# How can I tell from its coefficients whether a fermion state is a single Slater determinant?

## Question

I have a state of $N$ fermions expanded in the determinants of a fixed orbital basis. My case is the three electrons of lithium in six spin orbitals, which gives 20 coefficients. Counting the nonzero ones does not tell me whether the state is a single determinant: $(|1,2\rangle+|1,3\rangle)/\sqrt2$ has two terms, yet it is the determinant built from orbital 1 and the normalised sum of orbitals 2 and 3.

Is there a test on the coefficients that needs no search over orbital rotations? How is it related to the condition $\gamma^2=\gamma$ on the one-particle density matrix? If the state passes, how do I get its orbitals, and if it fails, what does the size of the failure mean? I would like a derivation with all the signs.

## Answer

The test is a set of quadratic equations in the coefficients, the **Plücker relations**. For a normalised state, the squared moduli of their left-hand sides add up to $\operatorname{tr}(\gamma-\gamma^2)$. This sum rule links the two criteria, and its value bounds the overlap of the state with a single determinant.

### 1. Premises and statement

Take a one-particle space of finite dimension $M$ with an orthonormal basis of spin orbitals $p=1,\dots,M$. The creation and annihilation operators obey

$$\{a_p,a_q^\dagger\}=\delta_{pq},\qquad \{a_p,a_q\}=\{a_p^\dagger,a_q^\dagger\}=0,\qquad a_p|0\rangle=0. \tag{1}$$

Fix the order of the operators by $|p_1,\dots,p_N\rangle=a_{p_1}^\dagger\cdots a_{p_N}^\dagger|0\rangle$. The vectors with $p_1<\dots<p_N$ form an orthonormal basis of the $N$-fermion space. Let $\Psi$ be a normalised pure state with a fixed particle number $N$, where $1\le N\le M-1$, and write

$$|\Psi\rangle=\sum_{p_1<\dots<p_N}c(p_1,\dots,p_N)\,|p_1,\dots,p_N\rangle,\qquad c(p_1,\dots,p_N)=\langle p_1,\dots,p_N|\Psi\rangle. \tag{2}$$

The second formula defines the complex number $c$ for indices in any order. By (1), it changes sign when two indices are exchanged and vanishes when two coincide.

An orbital is a vector $u$ with components $u_p$. Its operators are $a^\dagger(u)=\sum_p u_pa_p^\dagger$ and $a(u)=\sum_p u_p^*a_p$, so that $\{a(v),a^\dagger(u)\}=v^\dagger u$. We call $\Psi$ a **single determinant** if

$$|\Psi\rangle=\kappa\,a^\dagger(u^1)\cdots a^\dagger(u^N)|0\rangle \tag{3}$$

for some number $\kappa$ and linearly independent orbitals $u^1,\dots,u^N$. Multiplying out and ordering the operators gives each term the sign of its permutation, so the coefficients of (3) are

$$c(p_1,\dots,p_N)=\kappa\,\det\big[u^k_{p_j}\big]_{j,k=1}^{N}. \tag{4}$$

The question is therefore whether the given coefficients are the $N\times N$ minors of one $M\times N$ matrix.

Since $a^\dagger(u)^2=0$, adding a multiple of one orbital to another leaves (3) unchanged, and rescaling an orbital can be absorbed in $\kappa$. Gram–Schmidt orthonormalisation consists of these two operations, so the orbitals may be taken orthonormal. Completing them to an orthonormal basis gives operators $b_1^\dagger,\dots,b_M^\dagger$ that again obey (1), with the first $N$ spanning the same space as the $u^k$. Call such a basis *adapted* to the orbitals.

For index lists $I=(i_1,\dots,i_{N-1})$ and $J=(j_1,\dots,j_{N+1})$, define

$$P(I;J)=\sum_{l=1}^{N+1}(-1)^l\,c(i_1,\dots,i_{N-1},j_l)\;c(j_1,\dots,\widehat{j_l},\dots,j_{N+1}), \tag{5}$$

where the hat marks an omitted index. Define the one-particle density matrix by

$$\gamma_{pq}=\langle\Psi|a_q^\dagger a_p|\Psi\rangle. \tag{6}$$

Its trace is the expectation value of the number operator, so $\operatorname{tr}\gamma=N$.

**Theorem.** Under these premises the following statements are equivalent:

- **(A)** $\Psi$ is a single determinant.
- **(B)** $P(I;J)=0$ for all $I$ and $J$ (the Plücker relations).
- **(C)** $\gamma^2=\gamma$.

No Hamiltonian and no spin symmetry enter the premises. Because (5) is homogeneous in the coefficients, (B) can be applied to a nonzero vector before it is normalised, whereas (C) refers to the normalisation $\operatorname{tr}\gamma=N$.

### 2. A lemma on filled orbitals

**Lemma.** Let $u^1,\dots,u^N$ be linearly independent. An $N$-fermion vector $\Psi$ has the form (3) with these orbitals if and only if $a^\dagger(u^k)\Psi=0$ for $k=1,\dots,N$.

Suppose first that (3) holds. Anticommute $a^\dagger(u^k)$ through the product until it stands next to the identical factor. The result vanishes because $a^\dagger(u^k)^2=0$.

Conversely, suppose that the $N$ conditions hold. They are linear in the orbitals, so in an adapted basis $b_k^\dagger\Psi=0$ for $k\le N$. Expand $\Psi$ in the determinants of that basis. The operator $b_k^\dagger$ annihilates each determinant that contains $k$, and it maps the others, up to signs, to distinct members of the orthonormal $(N+1)$-fermion basis. Hence $b_k^\dagger\Psi=0$ forces the coefficient of every determinant lacking $k$ to vanish.

A surviving determinant must then contain all of $1,\dots,N$. It has $N$ indices, so it is $b_1^\dagger\cdots b_N^\dagger|0\rangle$, which is proportional to the product in (3). This proves the lemma.

### 3. The density matrix: (A) is equivalent to (C)

Definition (6) makes $\gamma$ Hermitian and gives $v^\dagger\gamma u=\langle\Psi|a^\dagger(u)a(v)|\Psi\rangle$. For a normalised orbital $u$, this formula and the anticommutator $\{a(u),a^\dagger(u)\}=1$ yield

$$u^\dagger\gamma u=\|a(u)\Psi\|^2,\qquad 1-u^\dagger\gamma u=\|a^\dagger(u)\Psi\|^2. \tag{7}$$

The eigenvectors of $\gamma$ are the natural orbitals, and its eigenvalues $n_k$ are the occupation numbers. Both right-hand sides in (7) are nonnegative, so $0\le n_k\le1$. Define

$$\Delta=\operatorname{tr}(\gamma-\gamma^2)=\sum_{k=1}^M n_k(1-n_k). \tag{8}$$

Every term of this sum is nonnegative. Thus $\Delta=0$ if and only if each $n_k$ is 0 or 1, which for a Hermitian matrix is the statement $\gamma^2=\gamma$. The matrix equation (C) is therefore equivalent to the scalar equation $\Delta=0$.

**(C) implies (A).** If each $n_k$ is 0 or 1, the trace condition requires $N$ of them to equal 1. By the second formula in (7), the corresponding $N$ orthonormal natural orbitals satisfy $a^\dagger(u)\Psi=0$. The lemma then makes $\Psi$ their determinant.

**(A) implies (C).** In a basis adapted to the determinant, $b_k\Psi=0$ for $k>N$ and $b_k^\dagger\Psi=0$ for $k\le N$. The first property makes $\langle b_l^\dagger b_k\rangle$ vanish if either index exceeds $N$. If neither does, the second gives

$$\langle b_l^\dagger b_k\rangle=\delta_{kl}-\langle b_kb_l^\dagger\rangle=\delta_{kl}.$$

So $\gamma$ is the orthogonal projector onto the span of the occupied orbitals, and $\gamma^2=\gamma$.

### 4. The sum rule: (B) is equivalent to (C)

The two factors in (5) are amplitudes for removing and for adding a fermion. For removal, the adjoint of $\langle I|a_p$ is $a_p^\dagger|I\rangle=|p,I\rangle$. Moving $p$ past the $N-1$ indices of $I$ gives

$$\langle I|a_p|\Psi\rangle=c(p,I)=(-1)^{N-1}c(I,p). \tag{9}$$

For addition, the adjoint of $\langle J|a_p^\dagger$ is $a_p|J\rangle$. The operator $a_p$ passes $l-1$ creation operators before it reaches the one in position $l$, so

$$a_p|J\rangle=\sum_{l=1}^{N+1}(-1)^{l-1}\delta_{p,j_l}\,|J\setminus j_l\rangle,$$

where $J\setminus j_l$ is the list with its $l$th entry omitted. Taking the scalar product with $\Psi$,

$$\langle J|a_p^\dagger|\Psi\rangle=\sum_{l=1}^{N+1}(-1)^{l-1}\delta_{p,j_l}\,c(J\setminus j_l). \tag{10}$$

Multiply (9) by (10) and sum over $p$. The Kronecker delta sets $p=j_l$, and the signs combine to $(-1)^{N-1}(-1)^{l-1}=(-1)^N(-1)^l$. Comparison with (5) gives

$$\sum_p\langle I|a_p|\Psi\rangle\,\langle J|a_p^\dagger|\Psi\rangle=(-1)^N P(I;J). \tag{11}$$

The left side is antisymmetric in the entries of $I$ and, separately, in those of $J$. It is therefore enough to test increasing lists, of which there are $\binom{M}{N-1}\binom{M}{N+1}$ pairs.

Now form the vector

$$|\Xi\rangle=\sum_p a_p|\Psi\rangle\otimes a_p^\dagger|\Psi\rangle$$

in the ordinary tensor product of the $(N-1)$-fermion and $(N+1)$-fermion spaces. The products $|I\rangle\otimes|J\rangle$ with increasing lists are an orthonormal basis of that space. By (11), the components of $\Xi$ in this basis are $(-1)^NP(I;J)$, so its squared norm is $\sum|P(I;J)|^2$.

The same norm can be computed from the definition of $\Xi$:

$$\langle\Xi|\Xi\rangle=\sum_{p,q}\langle\Psi|a_q^\dagger a_p|\Psi\rangle\,\langle\Psi|a_qa_p^\dagger|\Psi\rangle=\sum_{p,q}\gamma_{pq}\,(\delta_{qp}-\gamma_{qp}).$$

The last step uses $a_qa_p^\dagger=\delta_{qp}-a_p^\dagger a_q$. The two terms are $\operatorname{tr}\gamma$ and $\operatorname{tr}\gamma^2$. Equating the two expressions for the norm gives the sum rule

$$\boxed{\;\sum_{I,J\ \text{increasing}}|P(I;J)|^2=\operatorname{tr}(\gamma-\gamma^2)=\Delta\;} \tag{12}$$

The left side vanishes if and only if (B) holds, and by Section 3 the right side vanishes if and only if (C) holds. This completes the proof of the theorem.

A unitary change of orbitals transforms $\gamma$ by a unitary similarity and leaves $\Delta$ unchanged. The sum of the $|P|^2$ is consequently the same in every orthonormal orbital basis, which is why the test needs no search over rotations.

### 5. Reading off the orbitals

The relations also construct the determinant. For each list $I$, define an orbital $w^I$ with components $w^I_p=c(I,p)$. Multiplying (10) by $w^I_p$ and summing over $p$ gives

$$\langle J|a^\dagger(w^I)|\Psi\rangle=-P(I;J). \tag{13}$$

For fixed $I$, the Plücker relations thus state that $a^\dagger(w^I)\Psi=0$. To apply the lemma we need $N$ independent orbitals of this kind.

Since $\Psi\ne0$, some coefficient is nonzero. Take its determinant as the reference, and number the orbitals so that it is $|1,\dots,N\rangle$, with coefficient $c_0=c(1,\dots,N)$. For $k=1,\dots,N$ put

$$u^k_p=\frac{c(1,\dots,k-1,\,p,\,k+1,\dots,N)}{c_0}. \tag{14}$$

Up to the factor $\pm1/c_0$, this is $w^I$ for the reference list with $k$ omitted, so (B) and (13) give $a^\dagger(u^k)\Psi=0$. For $p\le N$, antisymmetry gives $u^k_p=\delta_{pk}$, and the $N$ orbitals are therefore linearly independent.

By the lemma, $\Psi$ has the form (3) with these orbitals. In (4) the minor belonging to the reference is the determinant of the unit matrix, which fixes $\kappa=c_0$:

$$|\Psi\rangle=c_0\,a^\dagger(u^1)\cdots a^\dagger(u^N)|0\rangle. \tag{15}$$

This is a second proof that (B) implies (A), and it makes no use of $\gamma$.

For $r>N$ write $t_{rk}=u^k_r$. By (14), $c_0t_{rk}$ is the coefficient of the single excitation that replaces $k$ by $r$. Equations (4) and (15) then determine all remaining coefficients. For the double excitation with $r$ in position $k$ and $s$ in position $k'$, expanding the minor along its unit rows leaves

$$c(1,\dots,r,\dots,s,\dots,N)=c_0\,(t_{rk}t_{sk'}-t_{sk}t_{rk'}). \tag{16}$$

In the same way, the coefficient of an $m$-fold excitation is $c_0$ times an $m\times m$ minor of $t$. Conversely, if all these minor formulas hold, $\Psi$ has the same coefficients as (15) and is a single determinant.

Once a nonzero $c_0$ has been chosen, the $N(M-N)$ single-excitation coefficients are free, and the test reduces to

$$\binom MN-1-N(M-N)$$

equations, one for each higher excitation. For three fermions in six orbitals this makes 10 equations: nine for the double excitations and one for the triple excitation.

### 6. Two fermions in four orbitals

Write $c_{pq}=c(p,q)$. For $N=2$, definition (5) reads

$$P(i;j_1,j_2,j_3)=-c_{ij_1}c_{j_2j_3}+c_{ij_2}c_{j_1j_3}-c_{ij_3}c_{j_1j_2}.$$

If $i=j_1$, the first term vanishes and the other two cancel. By antisymmetry in $J$, the expression vanishes whenever $i$ occurs in $J$. For $M=4$ this leaves four pairs of increasing lists. Using $c_{qp}=-c_{pq}$, they give

$$P(1;2,3,4)=P(3;1,2,4)=-K,\qquad P(2;1,3,4)=P(4;1,2,3)=K,$$

with $K=c_{12}c_{34}-c_{13}c_{24}+c_{14}c_{23}$. The whole test is thus the single condition

$$\boxed{\;c_{12}c_{34}-c_{13}c_{24}+c_{14}c_{23}=0\;} \tag{17}$$

and the sum rule becomes $\Delta=4|K|^2$.

The state in the question has $c_{12}=c_{13}=1/\sqrt2$ and no other independent nonzero coefficient, so it satisfies (17). Formula (14) returns $u^1=(1,0,0,0)$ and $u^2=(0,1,1,0)$, which after normalisation are the two orbitals named there.

The state $\cos\theta\,|1,2\rangle+\sin\theta\,|3,4\rangle$ also has two terms, but $K=\sin\theta\cos\theta$, so it is not a single determinant unless one term vanishes. Its occupation numbers are $\cos^2\theta$ and $\sin^2\theta$, each occurring twice. Equation (8) gives $\Delta=4\sin^2\theta\cos^2\theta$, in agreement with $4|K|^2$.

### 7. What a nonzero result measures

Order the occupation numbers as $n_1\ge\dots\ge n_M$. Let $D_0$ be the normalised determinant of the first $N$ natural orbitals. The occupation outside these orbitals is

$$\delta=\sum_{k>N}n_k=\sum_{k\le N}(1-n_k),$$

where the two sums agree because $\operatorname{tr}\gamma=N$.

Split the sum (8) at $k=N$. A term with $k\le N$ lies between $n_N(1-n_k)$ and $1-n_k$. A term with $k>N$ lies between $(1-n_{N+1})n_k$ and $n_k$. Adding these bounds gives $(1+n_N-n_{N+1})\,\delta\le\Delta\le2\delta$, and since $n_N\ge n_{N+1}$,

$$\delta\le\Delta\le2\delta. \tag{18}$$

Next take any normalised determinant $D$ and a basis adapted to it. The operator $Q=\sum_{k>N}b_k^\dagger b_k$ counts the fermions outside the orbitals of $D$. Its eigenvalue is 0 on $D$ and lies between 1 and $N$ on each of the other basis determinants. Their total weight in $\Psi$ is $1-|\langle D|\Psi\rangle|^2$, so

$$1-|\langle D|\Psi\rangle|^2\;\le\;\langle\Psi|Q|\Psi\rangle\;\le\;N\big(1-|\langle D|\Psi\rangle|^2\big). \tag{19}$$

By Ky Fan's maximum principle, the sum of $N$ diagonal elements of a Hermitian matrix in an orthonormal basis is at most the sum of its $N$ largest eigenvalues. Applied to $\gamma$, this gives $\langle Q\rangle\ge\delta$, with equality for $D=D_0$. Combining (18) and (19),

$$1-|\langle D|\Psi\rangle|^2\ge\frac{\Delta}{2N}\quad\text{for every }D,\qquad 1-|\langle D_0|\Psi\rangle|^2\le\Delta. \tag{20}$$

The weight that the best single determinant misses therefore lies between $\Delta/(2N)$ and $\Delta$.

The missed weight merges with its lower bound at small $\theta$ in the plot below, drawn for the state $\cos\theta\,|1,2\rangle+\sin\theta\,|3,4\rangle$ of Section 6, which has $N=2$ and $\Delta=4\sin^2\theta\cos^2\theta$. For $0\le\theta\le\pi/4$ we can take $D_0=|1,2\rangle$, which misses the weight $\sin^2\theta$. At $\theta=\pi/4$, where the two terms are equally strong, this weight reaches $1/2$, while the bounds in (20) are $1/4$ and $1$.

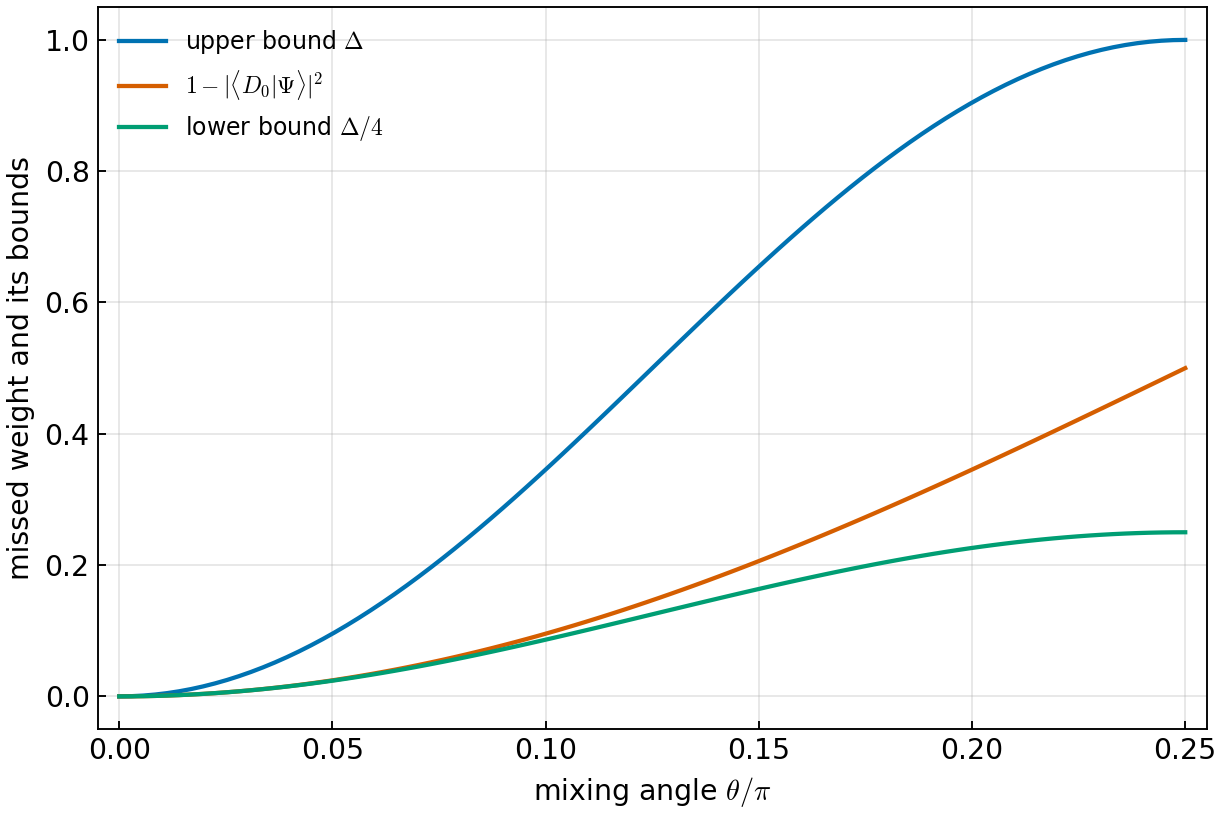

### 8. Lithium in six spin orbitals

**The model.** Take three nonrelativistic electrons and a fixed point nucleus of charge $Z$ = 3. With lengths in bohr and energies in hartree,

$$H=\sum_{e=1}^3\Big(-\tfrac12\nabla_e^2-\frac{Z}{r_e}\Big)+\sum_{e<f}\frac1{|\mathbf r_e-\mathbf r_f|}. \tag{21}$$

Use three normalised functions $g_\mu=(\zeta_\mu^3/\pi)^{1/2}e^{-\zeta_\mu r}$ with the assumed exponents $\zeta_1$ = 3.0, $\zeta_2$ = 0.4 and $\zeta_3$ = 2.0. All numbers below belong to this model, with $H$ projected onto the 20 determinants that these functions generate.

The product of two basis functions is $g_\mu g_\nu=S_{\mu\nu}\rho_\alpha$. Here $S_{\mu\nu}$ is their overlap, $\alpha=\zeta_\mu+\zeta_\nu$, and $\rho_\alpha=\alpha^3e^{-\alpha r}/8\pi$ is a normalised density over which $1/r$ has the mean $\alpha/2$. The kinetic integral follows from $\nabla g_\mu\cdot\nabla g_\nu=\zeta_\mu\zeta_\nu g_\mu g_\nu$. The overlap and one-electron integrals are thus

$$S_{\mu\nu}=\frac{8(\zeta_\mu\zeta_\nu)^{3/2}}{\alpha^3},\qquad h_{\mu\nu}=\tfrac12S_{\mu\nu}\,(\zeta_\mu\zeta_\nu-Z\alpha). \tag{22}$$

By the shell theorem, a density $\rho_\beta$ produces the potential $[1-e^{-\beta r}(1+\beta r/2)]/r$. Integrating this against $\rho_\alpha$, with $\beta=\zeta_\sigma+\zeta_\tau$, gives the repulsion between $g_\mu g_\nu$ and $g_\sigma g_\tau$:

$$V_{\mu\nu,\sigma\tau}=S_{\mu\nu}S_{\sigma\tau}\,\frac{\alpha\beta\,(\alpha^2+3\alpha\beta+\beta^2)}{2(\alpha+\beta)^3}. \tag{23}$$

Orthonormalise $g_1,g_2,g_3$ in that order by Gram–Schmidt to obtain $\varphi_1,\varphi_2,\varphi_3$, and transform each index of the integrals accordingly. Spin orbitals 1, 2, 3 are these functions with spin up, and 4, 5, 6 are the same functions with spin down.

The Hamiltonian commutes with the total spin, and every three-electron multiplet has a member with $S_z=1/2$. The lowest energy is therefore found among the nine determinants $|i,j,3+d\rangle$ with two up electrons $i,j$ and one down electron in $\varphi_d$. Spin orthogonality removes the permutations that exchange opposite spins, leaving

$$\langle i,j,3+d|H|i',j',3+d'\rangle=(ijd|H|i'j'd')-(ijd|H|j'i'd'), \tag{24}$$

where $|ijd)$ is the product $\varphi_i(\mathbf r_1)\varphi_j(\mathbf r_2)\varphi_d(\mathbf r_3)$. This matrix is real and symmetric, so its eigenvectors can be taken real.

**The test in this sector.** Arrange the nine coefficients in a $3\times3$ matrix $C$ whose row index is the empty up orbital:

$$C_{1d}=c(2,3,3+d),\qquad C_{2d}=c(3,1,3+d),\qquad C_{3d}=c(1,2,3+d).$$

With these cyclic orders, $|\Psi\rangle=\sum_{m,d}C_{md}\,a_m|1,2,3,3+d\rangle$. It follows that $a_m^\dagger|\Psi\rangle=\sum_dC_{md}|1,2,3,3+d\rangle$ for $m\le3$. The scalar products of these three vectors are the elements of $1-\gamma$ in the up block. The scalar products of the three vectors $a_{3+d}|\Psi\rangle$ give the down block of $\gamma$, and the elements between the blocks vanish because their operators change $S_z$. Hence

$$\gamma_\uparrow=1-CC^{T},\qquad\gamma_\downarrow=C^{T}C.$$

The matrices $CC^T$ and $C^TC$ have the same eigenvalues $\lambda_1\ge\lambda_2\ge\lambda_3$, whose sum is 1 by normalisation. The six occupation numbers are $\lambda_k$ and $1-\lambda_k$, and (8) becomes

$$\Delta=2\sum_k\lambda_k(1-\lambda_k)=4(\lambda_1\lambda_2+\lambda_1\lambda_3+\lambda_2\lambda_3)=4\sum(2\times2\text{ minors of }C)^2. \tag{25}$$

The last equality is the Cauchy–Binet formula applied to the principal minors of $C^TC$. A state of this sector is thus a single determinant if and only if $C$ has rank one.

**The numbers.** Diagonalising (24) gives the lowest eigenvalue -7.4375 hartree, separated from the next one in this sector by 2.14 hartree. With the overall sign fixed by $c(1,2,4)>0$, its normalised eigenvector has these coefficients:

| Up pair | Down orbital 4 | Down orbital 5 | Down orbital 6 |
|---|---|---|---|
| (2, 3) | -0.10589 | 0.00831 | 0.02454 |
| (3, 1) | 0.11310 | 0.00329 | 0.00607 |
| (1, 2) | 0.98042 | 0.05941 | 0.10260 |

The spin-raising operator $\sum_d a_d^\dagger a_{3+d}$ maps $\Psi$ to $(\operatorname{tr}C)\,|1,2,3\rangle$. The diagonal of the table sums to zero within rounding, so the state is a doublet.

Choose $I=(1,2)$ and $J=(2,3,4,6)$. In (5), the first term contains $c(1,2,2)=0$ and the second contains $c(1,2,3)$, which vanishes for $S_z=1/2$. What remains is

$$P(1,2;2,3,4,6)=-c(1,2,4)\,c(2,3,6)+c(1,2,6)\,c(2,3,4).$$

Its value is −0.0349. One violated relation suffices, so this state is not a single determinant in any basis of the six-dimensional orbital space. In the terms of Section 5, a determinant with the same reference $|1,2,4\rangle$ and the same single-excitation coefficients would have $c(2,3,6)=c(1,2,6)\,c(2,3,4)/c(1,2,4)$. That quotient is -0.01108, while the table has 0.02454.

The eigenvalues of $C^TC$ are $\lambda_1$ = 0.998512, $\lambda_2$ = 0.00149 and $\lambda_3$ = 1.14 × 10⁻⁶. The three expressions for $\Delta$ agree:

| Expression | Value |
|---|---|
| Sum of the squares of $P(I;J)$ over all 225 pairs of increasing lists | 0.005943 |
| $\sum_k n_k(1-n_k)$ over the six occupation numbers | 0.005943 |
| Four times the sum of the nine squared minors of $C$ | 0.005943 |

Since $\lambda_1>1/2$, the three largest occupation numbers are $1-\lambda_3$, $1-\lambda_2$ and $\lambda_1$. The determinant $D_0$ of their natural orbitals has its up vacancy along the leading left singular vector of $C$ and its down electron along the leading right singular vector. Its squared overlap with $\Psi$ is therefore $\lambda_1$.

Changing to natural orbitals lowers the weight outside the leading determinant from $1-c(1,2,4)^2$ = 0.0388 to $1-\lambda_1$ = 0.00149, which is below the upper bound $\Delta$ = 0.00594 of (20). By the lower bound in (20), every single determinant in these six spin orbitals misses a weight of at least $\Delta/6$ = 9.90 × 10⁻⁴ of the model's ground state.